Thermal expansion and the electronic Grüneisen parameter of a Fermi liquid

Conventions and premises

The system holds N electrons in a volume V at temperature T and pressure P. The density is n = N/V, and N is fixed in every derivative. The entropy S and the Helmholtz free energy F are totals, while the heat capacities c_V and c_P are per unit volume. The bare electron mass is m. The volume expansion coefficient and the isothermal compressibility are

α = (1/V)(∂V/∂T)_P,  κ_T = −(1/V)(∂V/∂P)_T.

We use four premises.

A. The electrons form a normal, unpolarised, three-dimensional Fermi liquid with one spherical Fermi surface. By Luttinger's theorem its radius is k_F = (3π²n)^(1/3). The effective mass m*, defined through the Fermi velocity v_F = ħk_F/m*, is a smooth function of n. The Fermi temperature is defined by k_B T_F = ħ²k_F²/(2m*).

B. The entropy is that of quasiparticles with Fermi–Dirac occupations. We work to leading order in T, with T ≪ T_F and with the quasiparticle density of states constant, at its zero-temperature value, over a few k_B T around the chemical potential.

C. A neutralising background is compressed together with the electrons. P and κ_T belong to the whole neutral system, and κ_T tends to a finite positive limit κ₀ as T → 0. The background carries no entropy unless lattice vibrations are added explicitly.

D. F is twice continuously differentiable, and the low-temperature expansion of S may be differentiated term by term in V and T.

Problem 1. Expansion from entropy

Express α and c_P − c_V through (∂S/∂V)_T and κ_T.

Solution

Since dF = −S dT − P dV, equality of the mixed second derivatives of F gives the Maxwell relation

(∂P/∂T)_V = (∂S/∂V)_T.  (1)

For any small change of state, dP = (∂P/∂T)_V dT − dV/(Vκ_T). Setting dP = 0 and using (1), we find

α = κ_T (∂S/∂V)_T.  (2)

Because κ_T is positive, the system expands on heating if its entropy grows with volume at fixed temperature.

Along an isobar, (∂S/∂T)_P = (∂S/∂T)_V + (∂S/∂V)_T (∂V/∂T)_P. Multiply by T/V and insert (∂S/∂V)_T = α/κ_T and (∂V/∂T)_P = Vα:

c_P − c_V = Tα²/κ_T.  (3)

Problem 2. Entropy of the quasiparticles

Show that S = VγT and find γ, the Sommerfeld coefficient per unit volume.

Solution

With both spin directions counted, a shell dk holds k²dk/π² states per unit volume. At the Fermi surface the quasiparticle energy ε changes by dε = ħv_F dk, so the density of states per unit volume is

g = k_F²/(π²ħv_F) = m*k_F/(π²ħ²).

Put x = (ε − μ)/(k_B T), with μ the chemical potential. A state with occupation f = 1/(eˣ + 1) contributes the entropy k_B s(x), where

s(x) = −f ln f − (1 − f) ln(1 − f).

Reversing the sign of x exchanges f and 1 − f, so s is even. For x > 0,

s(x) = ln(1 + e⁻ˣ) + x/(eˣ + 1).

Expand each of the two terms in powers of e⁻ˣ and integrate from 0 to ∞. Each gives the series 1 − 1/2² + 1/3² − … = π²/12, so the integral of s over the whole axis is π²/3. By premise B, g comes out of the sum over states, and S = V g k_B² T π²/3. Hence

S = VγT,  γ = k_B² m* k_F/(3ħ²).  (4)

It follows that c_V = (T/V)(∂S/∂T)_V = γT. With k_F³ = 3π²n, the total coefficient can also be written Vγ = π²Nk_B/(2T_F).

Problem 3. The Grüneisen parameter

Define the electronic Grüneisen parameter as Γ = d ln(Vγ)/d ln V. Find α at low temperature, express Γ through m*, and check the result on the ideal Fermi gas.

Solution

The volume derivative in (2) acts on the whole product Vγ:

(∂S/∂V)_T = T d(Vγ)/dV = ΓγT.

To leading order κ_T = κ₀, and therefore

α = κ₀ΓγT.  (5)

By (1), the pressure at fixed volume rises above its zero-temperature value by ΓγT²/2.

At fixed N we have k_F ∝ V^(−1/3), so (4) gives Vγ ∝ V^(2/3) m*. Since d ln n = −d ln V,

Γ = 2/3 + d ln m*/d ln V = 2/3 − d ln m*/d ln n.  (6)

The term 2/3 comes from the factor Vk_F, and the other term from the density dependence of the mass. Because Vγ ∝ 1/T_F, an equivalent form is Γ = −d ln T_F/d ln V.

In the ideal gas m* = m, and (6) gives Γ = 2/3. For an independent check, note that every single-particle level scales as V^(−2/3), so a gas of energy E exerts the pressure (2/3)(E/V). Then (∂P/∂T)_V = 2c_V/3 = 2γT/3, which is ΓγT with Γ = 2/3.

Problem 4. The sign of the expansion

(a) When does the liquid contract on heating?

(b) In a Galilean-invariant liquid, Landau's relation reads m*/m = 1 + F₁ˢ/3. Here F₁ˢ is the coefficient of the Legendre polynomial P₁(cos θ) in the spin-symmetric quasiparticle interaction multiplied by g, and θ is the angle between the two momenta. Assume the model law F₁ˢ = 3(n/n₀)^p, with positive constants n₀ and p. Find the density at which α changes sign.

Solution

(a) In (5), κ₀, γ and T are positive, so α has the sign of Γ. By (6),

α < 0 at low T if d ln m*/d ln n > 2/3,

and α > 0 if this derivative is below 2/3. In the first case compression raises m* fast enough to outweigh the fall of V^(2/3), so the entropy at fixed T grows as the volume shrinks. At equality the term linear in T vanishes.

(b) Write y = (n/n₀)^p, so that m* = m(1 + y) and d ln m*/d ln n = py/(1 + y). Then

Γ = [2 − (3p − 2)y]/[3(1 + y)].

For p ≤ 2/3 the numerator is positive at every density. For p > 2/3 it passes through zero at

y = 2/(3p − 2),  where m*/m = 3p/(3p − 2),

and α is negative at higher densities. With p = 1 the sign changes at n = 2n₀, where m* is three times the bare mass.

At which densities does this model liquid contract on heating? The plot shows Γ, which has the sign of α, against n/n₀ for four values of p, with every curve falling from 2/3 at low density towards 2/3 − p at high density. The curves for p = 1/2 and p = 2/3 stay positive, while the liquid contracts above n = 2n₀ for p = 1 and already above n = n₀/√2 for p = 2.

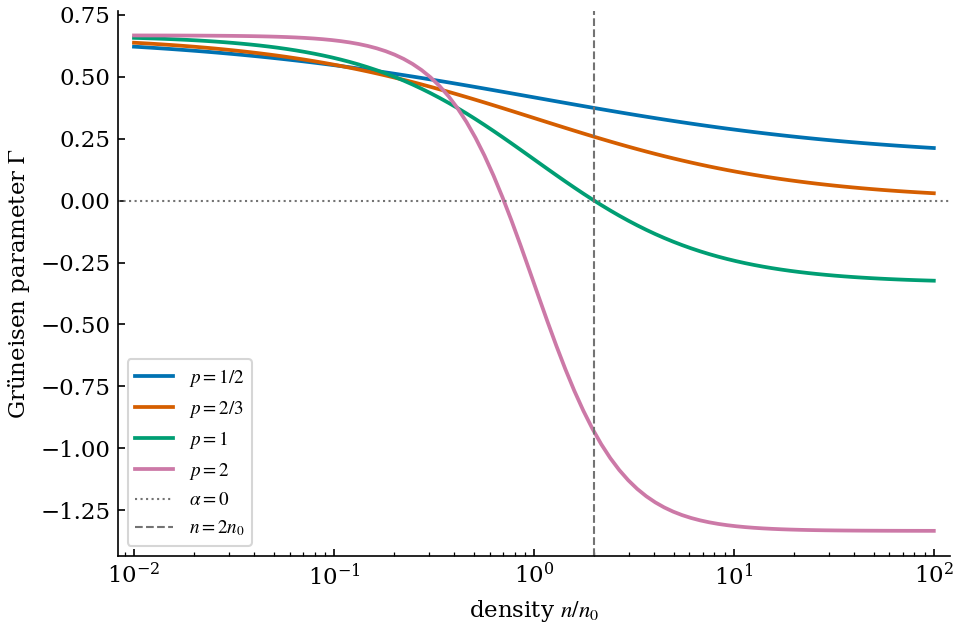

Problem 5. Heat capacities, pressure and adiabats

Find the leading term of c_P − c_V. Then find how Vγ responds to pressure, how T varies along an adiabat, and how V varies along an isobar.

Solution

Inserting (5) into (3) gives

c_P − c_V = κ₀Γ²γ²T³.  (7)

For Γ ≠ 0 the difference is of order T³ and is positive for either sign of α. Thus c_P and c_V share the leading term γT. Their relative difference is

δ = (c_P − c_V)/c_V = κ₀Γ²γT².  (8)

At T → 0 a pressure change produces d ln V = −κ₀ dP, so

d ln(Vγ)/dP = −κ₀Γ.  (9)

Along an adiabat the product VγT is constant. Therefore (∂ ln T/∂ ln V)_S = −Γ and, to leading order in T, (∂ ln T/∂P)_S = κ₀Γ. For positive Γ, compression lowers Vγ and warms a thermally isolated sample.

Integrating (5) along an isobar from T = 0 gives the relative volume change to leading order,

u₀ = κ₀ΓγT²/2.  (10)

This expansion changes Vγ by the fraction Γu₀ = δ/2. Using the zero-temperature value of Vγ along an isobar therefore requires δ ≪ 1.

Problem 6. Adding lattice vibrations

Let the background consist of N_at atoms with a Debye temperature Θ(V), and let its entropy add to that of the electrons. For T ≪ Θ the Debye law gives the heat capacity per unit volume βT³, with β = (12π⁴/5) N_at k_B/(VΘ³). Define Γ_ph = −d ln Θ/d ln V and find the lattice contribution to α.

Solution

Integrating the total heat capacity divided by T gives S_ph = VβT³/3. Since Vβ ∝ Θ⁻³, we have d ln(Vβ)/d ln V = 3Γ_ph, and so (∂S_ph/∂V)_T = Γ_ph βT³. Equation (2) is linear in S. Keeping the leading term of each contribution,

α = κ₀(ΓγT + Γ_ph βT³).  (11)

For Γ ≠ 0 the ratio of the lattice term to the electronic term is

r = Γ_ph βT²/(Γγ).  (12)

It tends to zero as T → 0, so the electrons determine the sign of α in that limit.

Problem 7. A model equation of state

Let V₀ and γ₀ be the volume and the Sommerfeld coefficient at T = 0 and P = 0, and put v = V/V₀. Assume a harmonic elastic energy, a constant Γ ≠ 0 and an entropy strictly linear in T:

F = (V − V₀)²/(2κ₀V₀) − V₀γ₀ v^Γ T²/2.

Find α at P = 0 without expanding in T, and obtain the first correction to (5) in this model.

Solution

The entropy is S = V₀γ₀ v^Γ T, which has the form (4) with Grüneisen parameter Γ. The pressure is

P = −(∂F/∂V)_T = −(v − 1)/κ₀ + Γγ₀ v^(Γ−1) T²/2.

Write u = v − 1, and evaluate u₀ and δ with γ = γ₀. The condition P = 0 becomes

u = u₀(1 + u)^(Γ−1),  (13)

and we take the root that tends to zero with T. Since u₀ ∝ T², the logarithmic derivative of (13) is

du/u = 2 dT/T + (Γ − 1) du/(1 + u).

Solving for du/dT and dividing by 1 + u gives

α = 2u/(T[1 − (Γ − 2)u]).  (14)

To second order in u₀, equation (13) yields u = u₀ + (Γ − 1)u₀². Since 2u₀/T = κ₀Γγ₀T, equation (14) then becomes

α = κ₀Γγ₀T [1 + (2Γ − 3)u₀ + …].

The leading term is (5). The relative correction is (2Γ − 3)u₀ = δ − 3u₀, which approaches δ for Γ ≫ 1.

Problem 8. A model heavy-fermion metal

Consider a metal with m* ≫ m that obeys premises A to D. All of the following parameters are assumed, so the results belong to this model:

• one itinerant electron and 5 atoms per formula unit
• molar volume V_m = 50 cm³/mol
• molar Sommerfeld coefficient γ_m = 0.4 J/(mol K²)
• compressibility κ₀ = 0.01 GPa⁻¹
• electronic Grüneisen parameter Γ = 190
• Debye temperature Θ = 300 K and lattice Grüneisen parameter Γ_ph = 2

(a) Find m*, T_F and the density dependence of m*.

(b) Find α/T and compare it with the value for m* = m at the same n and κ₀.

(c) Evaluate α, u₀, δ and r at 1 K and 3 K, and compare (5) with (14).

(d) Find the first-order effect of a pressure increase of 10 MPa.

Solution

(a) With N_A the Avogadro constant, n = N_A/V_m = 1.20 × 10²⁸ m⁻³ and k_F = 7.09 nm⁻¹. The coefficient per unit volume is γ = γ_m/V_m = 8000 J/(m³ K²). Solving (4) for the mass gives

m* = 3ħ²γ/(k_B²k_F) = 217 m,  T_F = 103 K.

The higher of the two temperatures has T/T_F = 0.029 and T/Θ = 0.010. From (6),

d ln m*/d ln n = 2/3 − Γ = -189.3.

The mass falls under compression, so by Problem 4 the model expands on heating. The mass term supplies 99.6 % of Γ.

(b) Equation (5) gives

α/T = κ₀Γγ = 1.52 × 10⁻⁵ K⁻².

With m* = m at every density, Γ would be 2/3 and γ would be 36.9 J/(m³ K²), giving α/T = 2.46 × 10⁻¹⁰ K⁻². The ratio of the two results is 6.18 × 10⁴. It is the product of m*/m = 217, from the size of the mass, and 3Γ/2 = 285, from its volume dependence.

(c) Equations (5), (10), (8) and (12) give, in that order:

At 1 K: α = 1.52 × 10⁻⁵ K⁻¹, u₀ = 7.60 × 10⁻⁶, δ = 0.289 %, r = 9.5 × 10⁻⁶.
At 3 K: α = 4.56 × 10⁻⁵ K⁻¹, u₀ = 6.84 × 10⁻⁵, δ = 2.60 %, r = 8.5 × 10⁻⁵.

At both temperatures the lattice term is less than a thousandth of the electronic term. Solving (13) numerically and inserting the root into (14) gives values of α that exceed the linear law (5) by 0.287 % and 2.66 %. Both excesses agree with δ to within a tenth of its value.

(d) By (9), d ln(Vγ)/dP = −1.90 GPa⁻¹. The pressure step reduces the volume by 0.010 % and lowers the molar Sommerfeld coefficient by Γ times that fraction, which is 1.9 %. Applied adiabatically, the same step raises the temperature of the model metal by 1.9 %.